# Heating, filtering and flattening a photon gas

**Student:** Photons sit between two curved mirrors at 300 K, with effective mass 7 × 10⁻³⁶ kg and two polarisations. You ask how the condensate responds when one thing is changed. But a two-dimensional ideal Bose gas doesn't condense, so the response is zero every time.

**Lecturer:** That theorem concerns the uniform gas. Let's fix the premises and see where the mirrors enter. The photons are non-interacting and occupy one longitudinal mode number $q$. A medium in the cavity keeps them at temperature $T$, and the pump holds their mean number $N$ fixed, so they have a chemical potential $\mu$. I measure energies and $\mu$ from the lowest transverse mode. The $g=2$ polarisations are degenerate.

**Student:** Start with flat mirrors, then.

**Lecturer:** Each polarisation has the constant density of states $m/(2\pi\hbar^2)$ per area. With $\lambda^2=2\pi\hbar^2/(mkT)$, the density is

$$n=\frac{gm}{2\pi\hbar^2}\int_0^\infty\frac{d\varepsilon}{e^{(\varepsilon-\mu)/kT}-1}=-\frac{g}{\lambda^2}\ln\left(1-e^{\mu/kT}\right).$$

As $\mu$ rises from $-\infty$ to 0, the right side rises from 0 to $\infty$. Every density therefore has a solution with $\mu<0$:

$$\mu=kT\ln\left(1-e^{-n\lambda^2/g}\right).$$

**Student:** Suppose I double the density. Surely the lowest mode fills up at some point?

**Lecturer:** Reason first. More photons push $\mu$ towards zero, so the lowest mode gains. Its occupation per polarisation is

$$\frac{1}{e^{-\mu/kT}-1}=e^{n\lambda^2/g}-1,$$

which contains no area. Its share of all photons in an area $A$ is

$$f=\frac{g\left(e^{n\lambda^2/g}-1\right)}{nA},$$

and this vanishes as $A\to\infty$ at fixed $n$ and $T$.

Now the numbers. Here $\lambda$ is 1552 nm. Take an assumed density of 2 × 10⁸ cm⁻² and an assumed area of 0.01 cm². The lowest mode holds 10.1 photons per polarisation, and $f$ is 1.01 × 10⁻⁵. At twice the density it holds 123, and $f$ is 6.15 × 10⁻⁵. The gain is a factor $e^{n\lambda^2/g}+1$ in occupation, with $n$ the initial density, yet a larger area at the same density dilutes the share again. There is no condensate.

**Student:** So what can curvature do? Near its centre, a trap looks flat.

**Lecturer:** It changes the count of states. Let both mirrors have radius of curvature $R$, let their central spacing be $D_0$, and let the medium have a constant refractive index $n_r$. For $r\ll R$ the spacing is $D(r)=D_0-r^2/R$. The photon energy is

$$E=\frac{\hbar c}{n_r}\sqrt{\left(\frac{q\pi}{D(r)}\right)^2+k_r^2}.$$

For $k_r\ll q\pi/D_0$ and $r^2\ll RD_0$, expand to first order in $k_r^2$ and in $r^2$:

$$E\approx \frac{mc^2}{n_r^2}+\frac{\hbar^2k_r^2}{2m}+\frac12m\omega^2r^2,\qquad m=\frac{\pi\hbar n_rq}{cD_0},\qquad \omega^2=\frac{2c^2}{n_r^2D_0R}.$$

This is a two-dimensional oscillator. Its levels lie at $s\hbar\omega$ above the lowest one, with $g(s+1)$ states each.

**Student:** And those excited levels can't hold everything?

**Lecturer:** Since $\mu<0$, their content stays below its value at $\mu=0$. With $x=\hbar\omega/kT$ that value is

$$g\sum_{s\ge1}\frac{s+1}{e^{sx}-1}.$$

Multiply by $x^2$ and let $x\to0$. The part with $s$ is a Riemann sum for $\int_0^\infty t\,dt/(e^t-1)=\pi^2/6$. For the part with 1, use $e^y-1=2e^{y/2}\sinh(y/2)\ge y\,e^{y/2}$. It is then at most $-x\ln(1-e^{-x/2})$, which goes to zero. So the leading capacity is

$$N_c=\frac{g\pi^2}{6}\left(\frac{kT}{\hbar\omega}\right)^2 .$$

Any surplus must sit in the lowest modes. In the limit $N\to\infty$, $\omega\to0$ at fixed $N\omega^2$ and $T$,

$$N_0=N-N_c,\qquad kT_c=\frac{\hbar\omega}{\pi}\sqrt{\frac{6N}{g}},\qquad \frac{N_0}{N}=1-\left(\frac{T}{T_c}\right)^2\quad(T<T_c).$$

Here $N_0$ counts both polarisations together. For $g=2$ the root is $\sqrt{3N}$. All trap numbers below use these limiting laws.

**Student:** You still owe me the centre of the trap.

**Lecturer:** In the same limit, the local density follows from the flat formula with $\mu$ replaced by $\mu-\frac12m\omega^2r^2$. At $\mu=0$,

$$n(r)=-\frac{g}{\lambda^2}\ln\left(1-e^{-m\omega^2r^2/2kT}\right).$$

It diverges logarithmically at $r=0$, as you suspected. But the area element $2\pi r\,dr$ makes the integral finite, and with $u=m\omega^2r^2/2kT$ it becomes

$$g\left(\frac{kT}{\hbar\omega}\right)^2\int_0^\infty\left[-\ln(1-e^{-u})\right]du=N_c .$$

An infinite uniform region would need infinitely many photons at that density. The trap needs a finite number.

**Student:** Fine. Give me a baseline to disturb.

**Lecturer:** For a model cavity I assume $q=$ 7, $n_r=$ 1.4 and $R=$ 1 m. The given mass then fixes $D_0$ at 1547 nm, and $\hbar\omega$ is 0.160 meV. The capacity $N_c$ is 8.56 × 10⁴. I set $N$ to 1.2 × 10⁵, which gives $T_c$ as 355 K and $N_0$ as 3.44 × 10⁴.

## Change 1: warm the gas

**Student:** Raise the temperature from 300 K to 330 K. That's a small step, so I expect a small loss.

**Lecturer:** The sign is right: hotter photons reach more levels, and $N_c$ grows as $T^2$. But the condensate is a difference, $N-N_c$, so the relative loss is amplified. At fixed $N$ and $\omega$,

$$\frac{d\ln N_0}{d\ln T}=-\frac{2N_c}{N_0},$$

which is −4.98 at the baseline.

For the finite step, $N_c$ is multiplied by 1.21 and becomes 1.04 × 10⁵. That leaves $N_0$ at 1.64 × 10⁴, so more than half of the condensate is gone.

## Change 2: remove one polarisation

**Student:** Now add loss for one polarisation until it drops out. Half the states disappear, so half the condensate disappears.

**Lecturer:** What do you hold fixed?

**Student:** The total number. I readjust the pump.

**Lecturer:** Then your sign is wrong. You have removed excited states as well, so the thermal part can hold half as many photons. The others are forced into the remaining lowest mode. With $g=1$, $N_c$ falls to 4.28 × 10⁴ and $N_0$ rises to 7.72 × 10⁴. The critical temperature rises by $\sqrt2$, to 502 K.

**Student:** And if I don't readjust the pump, so that half the photons really are lost?

**Lecturer:** Suppose the surviving polarisation keeps its $N/2$ photons. Then $N$ and $N_c$ both halve. $N_0$ halves too, to 1.72 × 10⁴, and the fraction $N_0/N$ is unchanged. Your answer belongs to that experiment.

## Change 3: use flatter mirrors

**Student:** Next, $R$ goes from 1 m to 2 m. The trap is gentler and the levels are closer together. Does that help the lowest one?

**Lecturer:** It hurts. Closer levels mean more states within $kT$. Insert $\omega$ into the capacity:

$$N_c=\frac{g\pi^2}{12}\left(\frac{n_rkT}{\hbar c}\right)^2D_0R .$$

It is proportional to $R$ at fixed $D_0$. Doubling $R$ doubles $N_c$ to 1.71 × 10⁵, which exceeds $N$. The condensate vanishes, and it does so already at $R=$ 1.40 m, where $N_c=N$.

**Student:** Where does the chemical potential go?

**Lecturer:** Below zero. With $z=e^{\mu/kT}$, the same Riemann sum gives

$$N=g\left(\frac{kT}{\hbar\omega}\right)^2\int_0^\infty\frac{t\,dt}{z^{-1}e^t-1}=g\left(\frac{kT}{\hbar\omega}\right)^2\mathrm{Li}_2(z),\qquad \mathrm{Li}_2(z)=\sum_{j\ge1}\frac{z^j}{j^2}.$$

At the larger radius, $z$ is 0.837 and $\mu$ is −4.59 meV. The two lowest modes together hold 10.3 photons out of 1.2 × 10⁵.

**Student:** So as $R\to\infty$ I recover the flat result.

**Lecturer:** At fixed $N$, yes: $N_c\to\infty$ and no condensate remains. If you let $N$ grow in proportion to $R$, then $N/N_c$ stays constant and so does the condensed fraction. You have to say which limit you take.

## Change 4: make the photons heavier

**Student:** Last one. Keep the mirrors where they are and go from $q=$ 7 to $q=$ 8, with the medium thermalising that mode at the same refractive index. The mass rises to 8.00 × 10⁻³⁶ kg. A heavier particle has a shorter $\lambda$, so condensation gets harder.

**Lecturer:** Look at the capacity in Change 3. Where is the mass?

**Student:** It isn't there. But $\lambda$ did change.

**Lecturer:** So did the force constant. Both $m$ and $m\omega^2$ are proportional to $q$ at fixed $D_0$ and $R$, so $\omega$ stays put. The level ladder is the same, and hence $N_c$ and $N_0$ are the same.

The shape of the cloud does respond. In $n(r)$ at $\mu=0$, lengths scale as $\sqrt{kT/(m\omega^2)}$, so the thermal cloud's radius is multiplied by 0.935. The prefactor $g/\lambda^2$ is multiplied by 1.14. Density times area is unchanged, which is your shorter $\lambda$ being paid for by a smaller cloud.

**Student:** Let me line them up, each change made alone from the baseline with $N$ at 1.2 × 10⁵.

| Condition | $N_c$ | $N_0$ | $N_0/N$ |
|---|---|---|---|
| Baseline | 8.56 × 10⁴ | 3.44 × 10⁴ | 0.287 |
| $T=$ 330 K | 1.04 × 10⁵ | 1.64 × 10⁴ | 0.137 |
| One polarisation | 4.28 × 10⁴ | 7.72 × 10⁴ | 0.643 |
| $R=$ 2 m | 1.71 × 10⁵ | 0 | 0 |
| $q=$ 8 | 8.56 × 10⁴ | 3.44 × 10⁴ | 0.287 |

**Lecturer:** And one rule gives every sign in the table: at fixed $N$, ask whether the change gives the excited levels more room. Heating and flattening do, so the condensate shrinks. Removing a polarisation takes room away, so it grows. Raising $q$ between fixed mirrors leaves the room as it was.

The plot below shows this as the condensed fraction $N_0/N$ against temperature, with $N$ held at 1.2 × 10⁵ and $D_0$ at 1547 nm, for the baseline, for one polarisation and for $R=$ 2 m. Heating takes you down a curve, while removing a polarisation moves the whole curve to higher temperatures and flattening the mirrors moves it to lower ones. At 300 K the curve for the flatter mirrors has already reached zero.

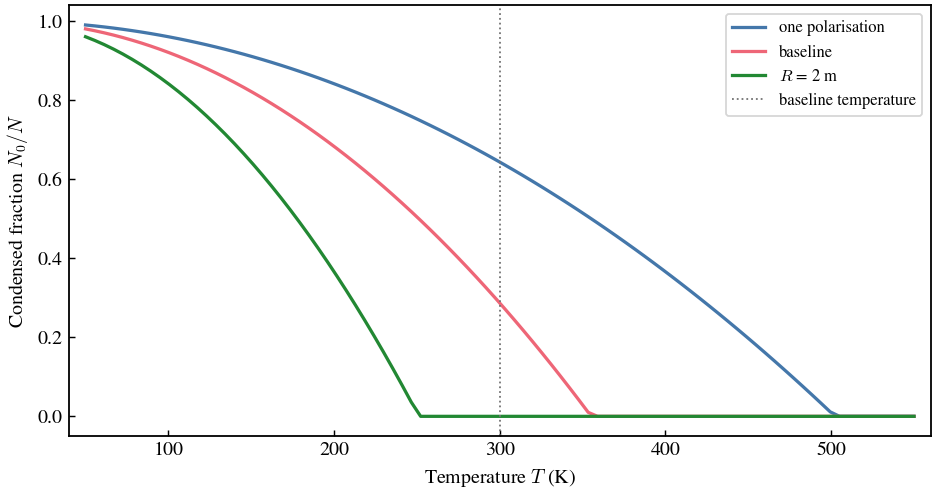

